\section{Ghost irradiance of a uniform clear field}

\subsection{Statement}

A projection lens of numerical aperture $\mathrm{NA}$ images a clear mask onto a wafer. Two lens surfaces, $S_1$ and $S_2$, have the reflectances $R_1$ and $R_2$. Light that is reflected once at each of them and then reaches the wafer forms a ghost. At a given wafer point the ghost rays fill a cone of numerical aperture $\mathrm{NA}_g$. If every ray of this cone traces back to the uniformly bright mask through the uniformly bright pupil, and if there are no other losses, the ghost irradiance $E_g$ and the direct irradiance $E_0$ at that point obey
\begin{equation}
\frac{E_g}{E_0}=R_1R_2\left(\frac{\mathrm{NA}_g}{\mathrm{NA}}\right)^2 .
\label{eq:main}
\end{equation}
At fixed $\mathrm{NA}_g$ the ratio does not depend on the ghost defocus $d$, the distance from the wafer plane to the plane in which the ghost path images the mask.

\subsection{Conventions and premises}

Radiance $L$ is power per unit area perpendicular to the ray and per unit solid angle. In a medium of refractive index $n$ the basic radiance is
\begin{equation}
B=\frac{L}{n^2}.
\label{eq:basic}
\end{equation}
Irradiance is the power per unit area incident on the wafer plane, counted in the last medium before the wafer, whose index is $n_w$. Angles $\theta$ are measured from the surface normal. Reflectance and transmittance are ratios of power. The proof uses six premises.

\begin{enumerate}
\item Light travels along rays in homogeneous, isotropic media and obeys the laws of refraction and reflection at smooth surfaces.
\item The powers carried by different rays add. In particular, there is no interference between direct and ghost light.
\item The clear mask sends out the same basic radiance $B_m$ from each point of its bright area and into each direction that passes through the bright pupil.
\item The direct rays at the wafer point fill the full cone of aperture $\mathrm{NA}$. The ghost rays fill the full cone of aperture $\mathrm{NA}_g$, and each of them traces back to the bright area and the bright pupil.
\item $R_1$ and $R_2$ have the same values for all ghost rays. Each transmittance along the path has the same value for all direct and ghost rays and for both senses of travel.
\item The part of the lens between $S_1$ and $S_2$ transmits without loss.
\end{enumerate}

\subsection{Proof}

\paragraph{Step 1: radiance along a ray.}
Take two small areas $dA_1$ and $dA_2$ in one lossless medium, a distance $r$ apart, with normals inclined at $\theta_1$ and $\theta_2$ to the line that joins them. The rays through both areas carry a power that can be written at either end. Seen from the first area, the second subtends the solid angle $\cos\theta_2\,dA_2/r^2$; seen from the second, the first subtends $\cos\theta_1\,dA_1/r^2$. Hence
\begin{equation}
L_1\cos\theta_1\,dA_1\,\frac{\cos\theta_2\,dA_2}{r^2}
=L_2\cos\theta_2\,dA_2\,\frac{\cos\theta_1\,dA_1}{r^2}.
\label{eq:free}
\end{equation}
The geometrical factors on the two sides are equal, so $L_1=L_2$. Radiance is constant along a ray in the medium. If the medium absorbs, the power at the second area is smaller by the transmittance of the path, and the radiance is smaller by the same factor.

\paragraph{Step 2: refraction.}
Let a ray pass from index $n$ to index $n'$ through a surface element $dA$. The law of refraction is
\begin{equation}
n\sin\theta=n'\sin\theta' .
\label{eq:snell}
\end{equation}
The refracted ray stays in the plane of incidence, so the azimuth $\varphi$ about the normal is unchanged. Differentiation of \eqref{eq:snell} gives
\begin{equation}
n\cos\theta\,d\theta=n'\cos\theta'\,d\theta' .
\label{eq:dsnell}
\end{equation}
The product of \eqref{eq:snell} and \eqref{eq:dsnell}, multiplied by $d\varphi$, contains the solid angles $d\Omega=\sin\theta\,d\theta\,d\varphi$ and $d\Omega'=\sin\theta'\,d\theta'\,d\varphi$:
\begin{equation}
n^2\cos\theta\,d\Omega=n'^2\cos\theta'\,d\Omega' .
\label{eq:etendue}
\end{equation}
If the surface has the transmittance $t$, the power balance on $dA$ reads
\begin{equation}
L'\cos\theta'\,dA\,d\Omega'=t\,L\cos\theta\,dA\,d\Omega .
\label{eq:balance}
\end{equation}
Division of \eqref{eq:balance} by \eqref{eq:etendue} yields
\begin{equation}
\frac{L'}{n'^2}=t\,\frac{L}{n^2},\qquad\text{that is}\qquad B'=tB .
\label{eq:transmit}
\end{equation}
Refraction changes the basic radiance by the transmittance alone. The curvature of the surface does not enter, because the balance is made on an element of its tangent plane.

\paragraph{Step 3: reflection.}
A reflected ray stays in the same medium and leaves at the angle of incidence. Therefore $\cos\theta\,d\Omega$ is the same before and after reflection, while the power is multiplied by the reflectance $R$. It follows that
\begin{equation}
B'=RB .
\label{eq:reflect}
\end{equation}

\paragraph{Step 4: the two paths.}
Let $S_1$ lie on the mask side of $S_2$. Denote by $T_a$ the transmittance from the mask to $S_1$, by $t_1$ and $t_2$ the transmittances of the two surfaces, by $\tau$ the transmittance of one passage between them, and by $T_b$ the transmittance from $S_2$ to the wafer. Direct light passes each part once. By Steps 1 and 2 its basic radiance at the wafer is
\begin{equation}
B_0=T_a\,t_1\,\tau\,t_2\,T_b\,B_m .
\label{eq:direct}
\end{equation}
Ghost light passes $S_1$, travels to $S_2$, is reflected there, travels back to $S_1$, is reflected again, travels to $S_2$ a second time and passes it. In this order the factors are
\begin{equation}
B_g=T_a\,t_1\,\tau\,R_2\,\tau\,R_1\,\tau\,t_2\,T_b\,B_m
=R_1R_2\,\tau^2B_0 .
\label{eq:ghostB}
\end{equation}
Each of the two reflecting surfaces is transmitted once on both paths, so $t_1$ and $t_2$ cancel from the ratio. The extra return trip between them leaves $\tau^2$. Premise 6 sets $\tau=1$, and
\begin{equation}
B_g=R_1R_2B_0 .
\label{eq:ghostratio}
\end{equation}

Equation \eqref{eq:ghostratio} holds for each ray of the ghost cone. To see this, choose a direction at the wafer point and trace the ray backwards. At each surface the prescribed refraction or reflection fixes the preceding direction, so the sequence assigns one backward path to the chosen direction. By premise 4 this path ends on the bright mask with a direction inside the bright pupil. By premise 3 it starts there with $B_m$, whichever bright mask point it meets.

\paragraph{Step 5: from radiance to irradiance.}
Rays within $d\Omega$ contribute to the irradiance at the wafer
\begin{equation}
dE=L\cos\theta\,d\Omega=B\,n_w^2\cos\theta\sin\theta\,d\theta\,d\varphi .
\label{eq:dE}
\end{equation}
Introduce the optical direction cosines
\begin{equation}
p=n_w\sin\theta\cos\varphi,\qquad q=n_w\sin\theta\sin\varphi .
\label{eq:pq}
\end{equation}
Their Jacobian determinant is
\begin{equation}
\frac{\partial(p,q)}{\partial(\theta,\varphi)}
=n_w^2\sin\theta\cos\theta\,(\cos^2\varphi+\sin^2\varphi)
=n_w^2\sin\theta\cos\theta .
\label{eq:jac}
\end{equation}
Thus $dE=B\,dp\,dq$. For a basic radiance that is the same in all filled directions,
\begin{equation}
E=B\iint dp\,dq=B\,A ,
\label{eq:area}
\end{equation}
where $A$ is the area that the rays fill in the $(p,q)$ plane. A cone of numerical aperture $\mathrm{NA}$ about the wafer normal has $n_w\sin\theta\le\mathrm{NA}$. It fills a disc of radius $\mathrm{NA}$, and $A=\pi\,\mathrm{NA}^2$. For an inclined ghost cone, $\mathrm{NA}_g$ is defined as the radius of its disc in the $(p,q)$ plane. Since the area of a disc does not depend on its centre, the inclination does not alter the irradiance.

\paragraph{Step 6: the ratio.}
Equation \eqref{eq:area}, applied to each of the two cones, gives
\begin{equation}
E_0=\pi B_0\,\mathrm{NA}^2,\qquad
E_g=\pi R_1R_2B_0\,\mathrm{NA}_g^2 .
\label{eq:both}
\end{equation}
Division removes $\pi B_0$ and leaves \eqref{eq:main}. No step has used the position or the sharpness of the ghost image, so neither enters the ratio. This completes the proof.

\subsection{Why the defocus cancels}

The same result follows from a sum over the points of the ghost image, and this sum shows how the cancellation comes about. Suppose that the ghost path forms a sharp image of the mask in a plane parallel to the wafer at a distance $|d|>0$. If this plane lies beyond the wafer or inside the lens, the final rays are extended as straight lines in a medium of index $n_w$. Let the ghost cone be centred on the wafer normal, with half-angle $\theta_g$ given by $n_w\sin\theta_g=\mathrm{NA}_g$.

An element $dA$ of the ghost image, at a distance $\rho$ from the foot of the normal, lies at
\begin{equation}
r=\sqrt{\rho^2+d^2},\qquad \cos\theta=\frac{|d|}{r}
\label{eq:geom}
\end{equation}
from the wafer point. It subtends the solid angle $d\Omega=\cos\theta\,dA/r^2$ there. With the ghost radiance $L_g=n_w^2B_g$, its contribution is
\begin{equation}
dE_g=L_g\cos\theta\,d\Omega=L_g\,\frac{d^2}{(\rho^2+d^2)^2}\,dA .
\label{eq:element}
\end{equation}
Rings of area $dA=2\pi\rho\,d\rho$ out to a radius $a$ add up to
\begin{equation}
E_g(a)=2\pi L_g d^2\int_0^a\frac{\rho\,d\rho}{(\rho^2+d^2)^2}
=\pi L_g\,\frac{a^2}{a^2+d^2} ,
\label{eq:patch}
\end{equation}
because the integrand has the antiderivative $-1/[2(\rho^2+d^2)]$. The ghost cone cuts the image plane in a disc of radius
\begin{equation}
a_g=|d|\tan\theta_g .
\label{eq:ag}
\end{equation}
For $a=a_g$ the fraction in \eqref{eq:patch} is $\tan^2\theta_g/(1+\tan^2\theta_g)=\sin^2\theta_g$. Hence
\begin{equation}
E_g(a_g)=\pi L_g\sin^2\theta_g=\pi B_g\,\mathrm{NA}_g^2 ,
\label{eq:same}
\end{equation}
in agreement with \eqref{eq:both}. At a fixed angle an image element contributes in proportion to $1/d^2$, while the area that contributes grows as $d^2$. The two dependences cancel.

\subsection{Consequences}

\paragraph{Clear patch of finite size.}
The condition that the whole cone be bright can now be given as a length. If the ghost image of the clear area is a disc of radius $a$ centred on the normal, the condition is $a\ge a_g$. For a smaller patch, $a<a_g$, surrounded by an opaque mask, \eqref{eq:patch} replaces the full-cone value. With $L_g=n_w^2R_1R_2B_0$, and with $E_0=\pi B_0\mathrm{NA}^2$ as the direct irradiance of the clear field,
\begin{equation}
\frac{E_g(a)}{E_0}=R_1R_2\,\frac{n_w^2}{\mathrm{NA}^2}\,\frac{a^2}{a^2+d^2} .
\label{eq:finite}
\end{equation}
This ratio falls as $|d|$ grows at fixed $a$. The defocus therefore enters as soon as the bright ghost image no longer covers the cone.

\paragraph{Partly filled pupil.}
Let the illumination fill the direct cone up to the aperture $\sigma\,\mathrm{NA}$, with $0<\sigma\le1$, and let the ghost rays that trace back to bright directions fill a disc of radius $\sigma_g\mathrm{NA}_g$. Equation \eqref{eq:area} then gives
\begin{equation}
\frac{E_g}{E_0}=R_1R_2\left(\frac{\sigma_g\,\mathrm{NA}_g}{\sigma\,\mathrm{NA}}\right)^2 .
\label{eq:sigma}
\end{equation}
For $\sigma_g=\sigma$ this equals \eqref{eq:main}. If the ghost cone is fully bright while the direct cone is partly filled, then $\sigma_g=1$ and the ratio is larger than \eqref{eq:main} by the factor $1/\sigma^2$. This is why the statement requires a bright pupil for both cones.

\paragraph{Reflectance that varies over the cone.}
If $R_1R_2$ depends on direction while the other transmittances keep their common values, the product stays inside the integral over $p$ and $q$:
\begin{equation}
\frac{E_g}{E_0}=\frac{1}{\pi\,\mathrm{NA}^2}\iint_{\text{ghost disc}}R_1R_2\,dp\,dq .
\label{eq:variable}
\end{equation}
As an example, let $R_1R_2=P(1+\kappa s^2)$ with $P>0$ and $\kappa\ge-1$, where $s$ is the distance from the centre of the disc divided by $\mathrm{NA}_g$. With $dp\,dq=\mathrm{NA}_g^2\,s\,ds\,d\varphi_s$, where $\varphi_s$ is the azimuth about the centre of the disc, the integral gives
\begin{equation}
\frac{E_g}{E_0}=P\left(\frac{\mathrm{NA}_g}{\mathrm{NA}}\right)^2
\int_0^1 2s\,(1+\kappa s^2)\,ds
=P\left(1+\frac{\kappa}{2}\right)\left(\frac{\mathrm{NA}_g}{\mathrm{NA}}\right)^2 .
\label{eq:example}
\end{equation}
The reflectance product in \eqref{eq:main} is thus replaced by its mean over the area of the ghost disc.

\paragraph{Several surfaces.}
In a lens with $N$ reflecting surfaces, a two-reflection ghost of the kind treated here belongs to each pair of different surfaces: the first reflection takes place at the surface nearer the wafer, the second at the surface nearer the mask. Surface number $j$, counted from the mask, forms a pair with each of the $j-1$ surfaces before it. The number of pairs is
\begin{equation}
\sum_{j=2}^{N}(j-1)=\frac{N(N-1)}{2} .
\label{eq:pairs}
\end{equation}
Let the losses between the two surfaces of each pair, including those by reflection at intermediate surfaces, be neglected, so that $\tau=1$ in \eqref{eq:ghostB}. If the other premises hold for each pair and the powers of the ghosts add, their ratios \eqref{eq:main} add as well. For a common reflectance $R$ and a common ghost aperture the sum is then
\begin{equation}
\sum\frac{E_g}{E_0}=\frac{N(N-1)}{2}\,R^2\left(\frac{\mathrm{NA}_g}{\mathrm{NA}}\right)^2 .
\label{eq:sum}
\end{equation}
Halving the reflectance of all coatings divides this sum by four.

\subsection{Numerical illustration}

A model immersion lens works at a wavelength of 193 nm. Two of its coated surfaces have reflectances of 0.3 and 0.3 percent, and their ghost cone has half the imaging aperture. The imaging aperture is assumed to be 1.2, and the index of the last medium is assumed to be 1.4. The wavelength enters through the stated reflectances and index.

The ghost aperture is 0.60. The half-angles of the direct and ghost cones are 59.0 and 25.4 degrees. The product of the reflectances is 9.00 parts per million, and the squared aperture ratio is $1/4$. Equation \eqref{eq:main} gives a ghost irradiance of
\begin{center}
2.25 parts per million of the direct irradiance.
\end{center}

For assumed ghost defocus values of 1 mm and 4 mm, \eqref{eq:ag} requires bright ghost images with radii of at least 0.474 mm and 1.90 mm. When these are present, the ratio is the same at both defocus values. If the bright ghost image keeps the smaller radius while the defocus takes the larger value, \eqref{eq:finite} lowers the ratio to 0.170 parts per million. The assumed aperture and index affect the angles, the radii and this last value; the full-cone ratio follows from the two reflectances and the aperture ratio.

How far can the ghost be defocused before the finite size of its bright image lowers the irradiance? The figure shows $E_g/E_0$ against $|d|$ for bright ghost images with fixed radii of 0.474 mm and 1.90 mm, with the reflectances, apertures and index of the example held fixed and $E_0$ taken for the clear field. Each curve keeps the full-cone value as long as $a\ge a_g$, up to a defocus of 1 mm for the smaller image and 4 mm for the larger one, and falls beyond it.

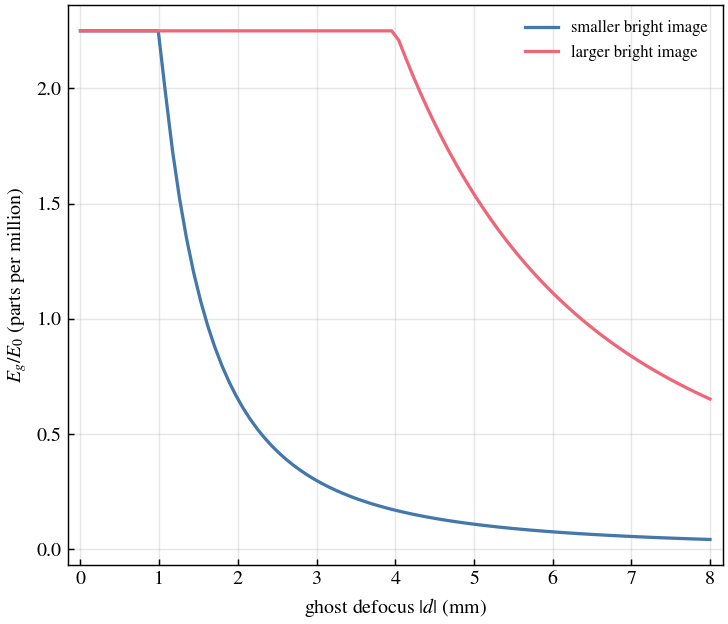

